# Sizing the boost capacitor for a negative-bitline write

To write a 0 into an SRAM cell, the bitline on one side is pulled low while the n-channel access transistor is on. Its gate is the wordline, at $V_{DD}$, and its source is the bitline. With the bitline at ground the gate-source voltage is $V_{DD}$. With the bitline at $-V_n$, where $V_n>0$, it is $V_{DD}+V_n$, so the transistor is driven harder. This guide derives how far a capacitor can push the bitline below ground, and how large that capacitor must be for a chosen $V_n$.

At each **Predict** line, stop and write down your own answer before reading on.

## 1. The circuit and its premises

All potentials are measured from ground. Three nodes matter:

- **X**, the driven end of the boost capacitor $C_b$;
- **S**, the other end of $C_b$, shared by several columns through their column switches;
- **B**, the bitline of the selected column, joined to S by its column switch.

The selected bitline has capacitance $C_{col}$ to its surroundings. Node S has stray capacitance $C_s$ to its surroundings, which includes its wiring, the switch terminals attached to it and the stray capacitance of the S-side plate of $C_b$. Together they form the load

$$C_{BL}=C_{col}+C_s .$$

The stray capacitance of the X-side plate does not appear, because the driver of X supplies its charge and sets the potential of X regardless.

The sequence is as follows. With X at $V_{DD}$, a pull-down transistor brings S and B to ground. The pull-down is then turned off. Time zero is the moment at which its gate has finished switching. After that, X falls from $V_{DD}$ to 0 and stays there.

The derivation uses these premises:

1. Every capacitance is independent of voltage.
2. At time zero, S and B are at ground and X is at $V_{DD}$.
3. From time zero on, no charge enters or leaves the pair S and B by conduction. The pull-down, the deselected column switches and the cells all count as open.
4. Apart from X, every conductor that couples to S or B keeps a fixed potential from time zero on. X couples to them through $C_b$ alone.
5. The selected column switch stays on and acts as a resistance $R$. There is no capacitance directly between S and B.

Sections 2 to 5 use all five. Section 6 relaxes the second and third.

## 2. Do S and B end at the same potential?

**Predict:** the boost is applied at S, but the write needs it at B. Does the resistance $R$ make the settled bitline voltage shallower?

Take the time after X has reached 0. The current from S to B is $(V_S-V_B)/R$. This current removes charge from the capacitances at S and adds it to the capacitance at B:

$$(C_b+C_s)\frac{dV_S}{dt}=-\frac{V_S-V_B}{R},\qquad C_{col}\frac{dV_B}{dt}=+\frac{V_S-V_B}{R}.$$

Both $C_b$ and $C_s$ appear in the first equation because X and the surroundings of S are now at constant potentials. Divide each equation by its capacitance and subtract the second from the first. With $u=V_S-V_B$,

$$\frac{du}{dt}=-\frac{u}{R}\left(\frac{1}{C_b+C_s}+\frac{1}{C_{col}}\right)=-\frac{u}{\tau},
\qquad
\tau=R\,\frac{C_{col}\,(C_b+C_s)}{C_{col}+C_b+C_s}.$$

The solution is $u(t)=u(t_0)\,e^{-(t-t_0)/\tau}$, where $t_0$ is any time after X has stopped. The difference decays to zero, so S and B settle at one common potential, which we call $V_f$.

The resistance sets the time constant. Whether it also affects $V_f$ is decided by the charge balance, which comes next.

## 3. The charge balance

S and B together form an island: by the third premise, their total charge is conserved. The current through the column switch moves charge within the island and leaves the total unchanged.

**Predict:** some surrounding conductors are at ground, while others, such as a neighbouring bitline, may be held at $V_{DD}$. Must we know their potentials to find $V_f$?

Label the fixed surrounding conductors by $k$, with potentials $U_k$ and capacitances $C_k$ to the island. These capacitances add up to the load, $\sum_k C_k=C_{BL}$. When the whole island is at potential $V$ and X is at $V_X$, the island's charge is

$$Q=\sum_k C_k\,(V-U_k)+C_b\,(V-V_X)
= C_{BL}V-\sum_k C_kU_k+C_b\,(V-V_X).$$

At time zero, $V=0$ and $V_X=V_{DD}$:

$$Q_{\text{start}}=-\sum_k C_kU_k-C_bV_{DD}.$$

After settling, $V=V_f$ and $V_X=0$:

$$Q_{\text{end}}=C_{BL}V_f-\sum_k C_kU_k+C_bV_f .$$

The sum over the $U_k$ is the same in both lines, because these potentials are fixed. It cancels when the two charges are set equal. Their values are therefore not needed; their constancy is.

What remains is

$$(C_{BL}+C_b)\,V_f=-C_bV_{DD}.$$

**Predict:** solve for $V_f$ and check the sign against the direction in which X moves.

$$\boxed{V_f=-V_{DD}\,\frac{C_b}{C_b+C_{BL}}}$$

X moves down, and the island follows it down from ground, so the sign is right. The resistance $R$ is absent: it affects when the island settles, and not where.

## 4. Two checks on the formula

**Predict:** what should happen for a vanishing boost capacitor, and what for a vanishing load?

For $C_b\to0$ the formula gives $V_f\to0$, since nothing couples the island to X. For $C_{BL}\to0$ it gives $V_f\to-V_{DD}$, since the island then follows the full swing of X. For positive, finite capacitances the fraction lies between 0 and 1, so

$$0<|V_f|<V_{DD}.$$

A tempting wrong answer is $-V_{DD}C_b/C_{BL}$. It assumes that the boost capacitor hands its entire initial charge to the load. To see the error, follow the charge on the S-side plate of $C_b$. It starts at $-C_bV_{DD}$. At the end the voltage across the capacitor is not zero, because X is at 0 and S is at $-|V_f|$. The plate therefore keeps the charge $-C_b|V_f|$. The charge that passes to the load is the difference,

$$-C_bV_{DD}+C_b|V_f|=-C_b\,(V_{DD}-|V_f|).$$

The load's potential changes by $-|V_f|$, so its charge changes by $-C_{BL}|V_f|$. Equating the two gives

$$C_{BL}|V_f|=C_b\,(V_{DD}-|V_f|),$$

which rearranges to the boxed result. This form is also a convenient start for the sizing rule.

## 5. From a target voltage to a capacitor

Now turn the question round. The bitline must settle at $-V_n$, and $C_b$ is to be found.

**Predict:** if the target $V_n$ is doubled, does the required $C_b$ double, less than double, or more than double?

Set $|V_f|=V_n$ in the last equation:

$$C_{BL}V_n=C_b\,(V_{DD}-V_n).$$

For $0<V_n<V_{DD}$ the bracket is positive, and we may divide by it:

$$\boxed{C_b=C_{BL}\,\frac{V_n}{V_{DD}-V_n}}$$

To answer the question, replace $V_n$ by $2V_n$, with $2V_n<V_{DD}$, and divide the new capacitance by the old one:

$$\frac{C_b(2V_n)}{C_b(V_n)}=\frac{2\,(V_{DD}-V_n)}{V_{DD}-2V_n}>2 .$$

The inequality holds because the numerator's bracket exceeds the denominator. The required capacitor more than doubles.

The same fact appears from the other side. Differentiate the depth $|V_f|$ with respect to $C_b$ at fixed load:

$$\frac{d|V_f|}{dC_b}=V_{DD}\,\frac{(C_b+C_{BL})-C_b}{(C_b+C_{BL})^2}=\frac{V_{DD}\,C_{BL}}{(C_b+C_{BL})^2}.$$

This slope is positive and falls as $C_b$ grows. Each further increment of capacitance buys less depth than the one before.

When the capacitor is already fixed, the useful question is how much load it can serve. Solving the same equation for the load gives

$$C_{BL,\max}=C_b\,\frac{V_{DD}-V_n}{V_n}.$$

A smaller load gives a deeper bitline, because $|V_f|$ falls as $C_{BL}$ rises. Hence any load up to $C_{BL,\max}$ meets the target.

## 6. An imperfect start and stray charge

Suppose that the island floats at a potential $V_0$ instead of ground, and that a charge $q$ then flows into it and stops. Such charge could come through the access transistor from a cell node that its pull-up transistor still holds high.

**Predict:** which sign of $q$ weakens the boost?

The charge balance now reads

$$C_{BL}V_0+C_b\,(V_0-V_{DD})+q=(C_{BL}+C_b)\,V_f ,$$

where the fixed potentials $U_k$ have cancelled as before. Dividing by the total capacitance gives

$$V_f=V_0-V_{DD}\,\frac{C_b}{C_b+C_{BL}}+\frac{q}{C_b+C_{BL}} .$$

A positive $q$ raises the bitline and weakens the boost. A residual $V_0$ is carried over in full: a bitline released some millivolts above ground ends the same number of millivolts too high.

For a clean start, $V_0=0$, the largest charge that still leaves the bitline at $-V_n$ or lower follows from setting $V_f=-V_n$:

$$q_{\max}=C_bV_{DD}-V_n\,(C_b+C_{BL}).$$

If this is positive, it is the charge margin of the design. If it is negative, the target is missed even without stray charge.

## 7. Sharing one capacitor among several columns

Let $m$ columns, each with bitline capacitance $C_{col}$, share S. One of them is written at a time.

**Predict:** does sharing multiply the bitline load by $m$?

It does not. By the third premise a deselected switch passes no charge, so the bitline behind it is not part of the island. The load is one bitline plus the shared stray capacitance, $C_{col}+C_s$.

Compare this with the case in which all $m$ switches are on and all $m$ bitlines start at ground. The island then includes every bitline. If no capacitance directly joins these bitlines to one another or to S, the same charge balance gives

$$|V_{\text{all}}|=V_{DD}\,\frac{C_b}{C_b+C_s+mC_{col}} .$$

This is shallower than $|V_f|$ for $m>1$, because the denominator is larger.

Sharing can also reduce the total boost capacitance. Compare it with $m$ separate capacitors, one per column, each taken to add no stray capacitance. For the same target, the sizing rule gives the ratio

$$\frac{C_b^{\text{shared}}}{C_b^{\text{separate, total}}}
=\frac{(C_{col}+C_s)\,V_n/(V_{DD}-V_n)}{m\,C_{col}\,V_n/(V_{DD}-V_n)}
=\frac{C_{col}+C_s}{m\,C_{col}} .$$

The shared capacitor is the smaller choice when $C_s<(m-1)\,C_{col}$.

## 8. Numerical illustration: one fringe capacitor, four columns

A metal fringe capacitor of $C_b=$ 10 fF is shared by four multiplexed columns. The remaining values are assumed parameters of a model array:

| Assumed quantity | Value |
|---|---|
| Supply $V_{DD}$ | 0.8 V |
| Target depth $V_n$ | 0.15 V |
| Capacitance per bitline $C_{col}$ | 30 fF |
| Stray capacitance of the shared node $C_s$ | 4 fF |
| Column-switch resistance $R$ | 1000 Ω |

**Predict:** is the capacitor large enough for the target? Estimate $C_b/(C_b+C_{BL})$ before reading on.

**Load.** One column is selected, so $C_{BL}=C_{col}+C_s=$ 34 fF.

**Settled bitline.** The first boxed formula gives $V_f=$ −182 mV. This is deeper than the target.

**Required capacitor.** The second boxed formula asks for 7.85 fF, which is less than the capacitor provides.

**Largest load.** At the target depth, the capacitor can serve $C_{BL,\max}=$ 43.3 fF. Subtracting the shared stray capacitance leaves 39.3 fF for the bitline itself.

**Charge margin.** With a clean start, $q_{\max}$ corresponds to 8740 elementary charges. If more positive charge than this enters the island, the bitline settles above $-V_n$.

**Settling.** After X has stopped, the difference between S and B decays with $\tau=$ 9.55 ps.

**Effect of the multiplexer.** The model array is assumed to have no capacitance directly between its bitlines or between a bitline and S. If all four switches were on, the depth would be 59.7 mV, and the target would be missed. With one switch on it is met. For equal targets, the shared capacitor needs 0.283 times the total capacitance of four separate ones.

With one switch on, the bitline reaches the target depth at 7.85 fF, below the value of the fringe capacitor; with all four on, it does so only at 28.6 fF. The curves give the settled depth against $C_b$ for both cases, with $V_{DD}=$ 0.8 V, $C_{col}=$ 30 fF and $C_s=$ 4 fF held fixed.

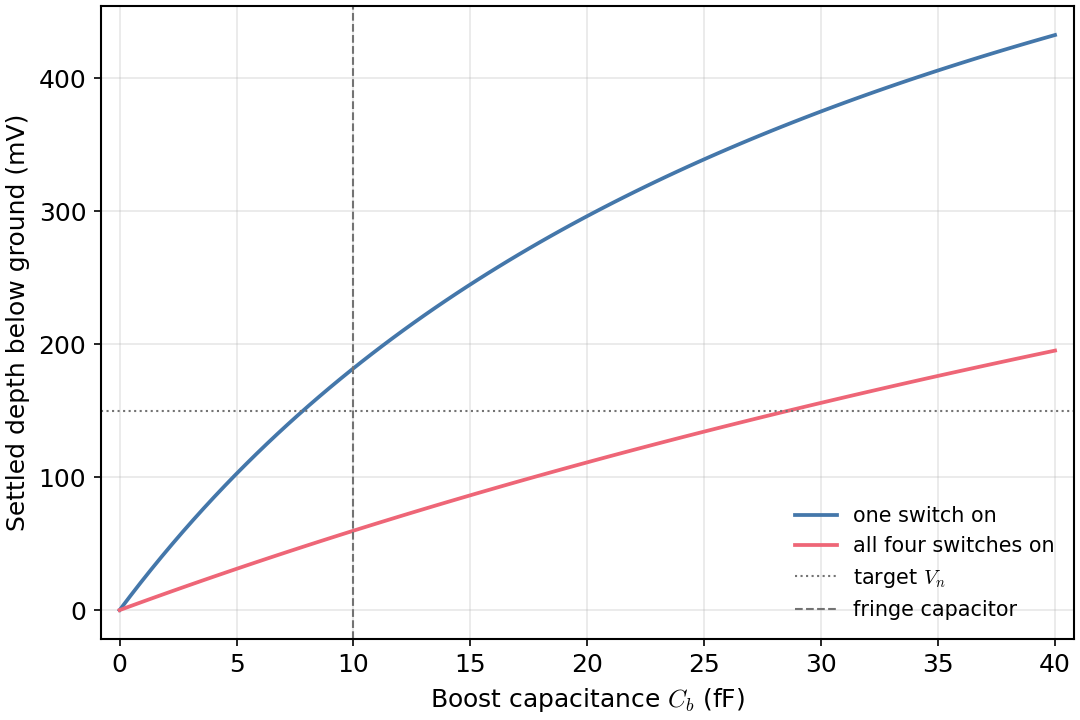

In this model array, the fringe capacitor therefore meets the negative-bitline target for each of the four columns, written one at a time.